An electron gas dense enough for its fastest electrons to approach the speed of light has a weaker exchange energy than the nonrelativistic formula gives. The correction is a factor $\Phi$, which covers both Coulomb exchange and the magnetic part, carried by transverse photons. It depends on $\beta=k_F/c$, where $k_F=(3\pi^2n)^{1/3}$ is the Fermi momentum in atomic units, $n$ the density and $c\approx137$. For small $\beta$ it can be expanded as $\Phi=1-\frac23\beta^2+\frac25\beta^4-\frac{48}{175}\beta^6+\dots$ How many terms should you keep?

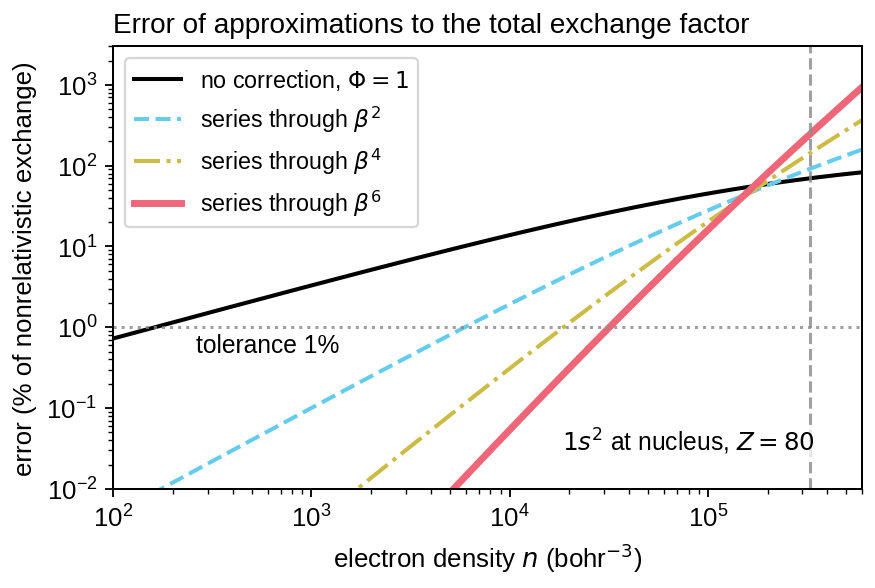

**What is drawn.** Both axes are logarithmic. Density runs from $10^2$ to $6\times10^5$ bohr$^{-3}$; the error, in per cent of the nonrelativistic exchange, runs from 0.01 to 3000. Four curves rise from left to right:

- Solid black, no correction: starts near 0.7% at the left edge and bends over to about 80% at the right.
- Dashed light blue, through $\beta^2$: enters from the bottom edge just below $n=200$.
- Dash-dotted yellow, through $\beta^4$: enters a little below $n=2000$ and at first climbs almost two decades in error per decade in density.
- Thick salmon, through $\beta^6$: enters near $n=5000$ and is the steepest.

A dotted horizontal line marks a tolerance of 1%. Black crosses it near $n=160$, blue near 6000 and salmon near $3\times10^4$; yellow crosses between the last two. Between about $1.4\times10^5$ and $2.1\times10^5$ all four curves cross one another, and to the right of this knot their order is reversed: salmon on top, black at the bottom. A dashed vertical line at $3.3\times10^5$ marks the density at the nucleus of a hydrogen-like $1s^2$ shell with $Z=80$.

**What it means.** To choose a truncation, go up from your density and take the shortest series whose curve is still below your tolerance. At $n=10^4$ and 1%, blue is already too high and yellow is not, so stop at $\beta^4$.

Each extra term buys less. The $\beta^2$ term extends the 1% range almost fortyfold in density; going from $\beta^4$ to $\beta^6$ does not even double it. The error is roughly the first omitted term, so the four curves start out as $\beta^2$, $\beta^4$, $\beta^6$ and $\beta^8$. Coefficients aside, these powers reach 1% at $\beta=0.10$, 0.32, 0.46 and 0.56, in ever smaller ratios.

There is also a ceiling. The series converges only for $\beta<1$, which means

$$n<\frac{c^3}{3\pi^2}\approx8.7\times10^4\ \text{bohr}^{-3}.$$

Beyond that density, adding ever more terms eventually makes the result worse. At the vertical line, every term shown has already done so.

For a heavy atom, whose density passes through this whole range, choose a closed form. If this one factor is to supply both Coulomb and magnetic exchange, it is

$$\Phi=1-\frac32\left[\frac{\beta\sqrt{1+\beta^2}-\operatorname{arsinh}\beta}{\beta^2}\right]^2.$$

If your calculation leaves out the magnetic part or adds it separately, use the factor for Coulomb exchange alone, not this $\Phi$ or its series. The closed form removes the truncation error, but not the error of treating each point of an atom as a uniform gas, which is large close to the nucleus.